# Choosing the image plane in Talbot lithography

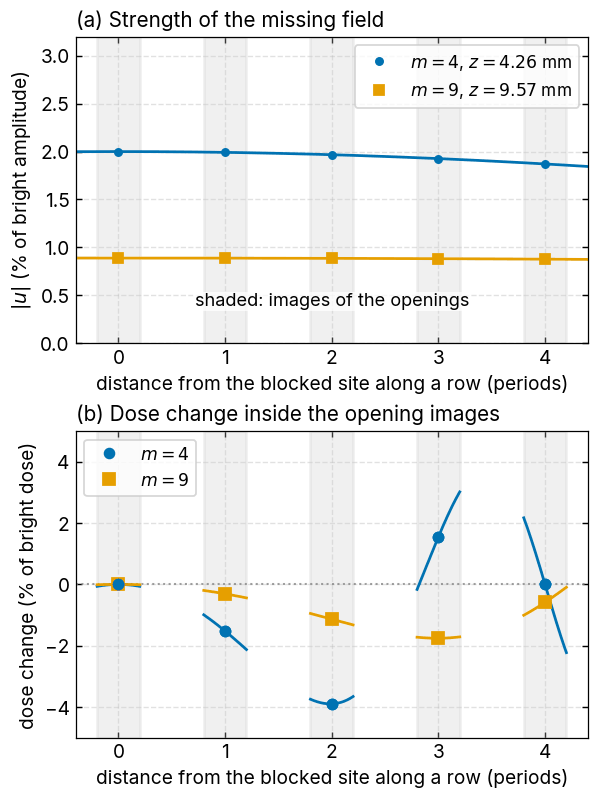

A square lattice of square openings prints copies of itself at distances $z$ proportional to the integer $m$. One opening is blocked. The curves are calculated for ideal, paraxial self-images. In the bright openings the image field is 1, so removing the blocked opening's field $u$ changes the dose by

$$\Delta I=-2\,\mathrm{Re}\,u+|u|^2 .$$

**Exercise**

1. For $m=4$, use both panels to find how far the phase of $u$ turns between site 0 and the darkest marker.
2. An operator monitors only site 3 and moves from $m=4$ to $m=9$. Does the error there shrink as $|u|$ does? Explain.
3. Predict which site along the row is darkened most at its centre for $m=16$, and by how much.

**Solution**

1. At site 0, $|u|\approx2\%$ but $\Delta I\approx0$. Hence $\mathrm{Re}\,u\approx0$: the missing field is a quarter cycle out of step with the image. At the darkest marker, site 2, $\Delta I\approx-3.9\%$, so $\mathrm{Re}\,u\approx2.0\%$, practically all of $|u|$. The fields are in step. Site 1 is already darkened, so the phase has taken the short way: $90^\circ$.

2. No. The amplitude falls by more than half, yet the dose error changes from about $+1.5\%$ to $-1.8\%$. The extra path to a point at sideways distance $x$ is $x^2/2z$, so the phase turns in proportion to $x^2/m$. At site 3 with $m=4$ it has turned by $90^\circ\times9/4\approx200^\circ$, past the return to quadrature, and the opening brightens. With $m=9$ it has turned by $90^\circ$, which gives full darkening.

3. Full darkening first comes at $x^2/m=1$ (in periods), hence at site 4. Near the blocked site, panel (a) gives $m|u|\approx8\%$ for both planes, so $|u|\approx0.5\%$ and $\Delta I\approx-1.0\%$. Later returns to full darkening are weaker, since $|u|$ falls with distance.

The setting $m$ therefore does two jobs: it lowers the ceiling on the error as $1/m$ and moves the first dark ring outward as $\sqrt m$.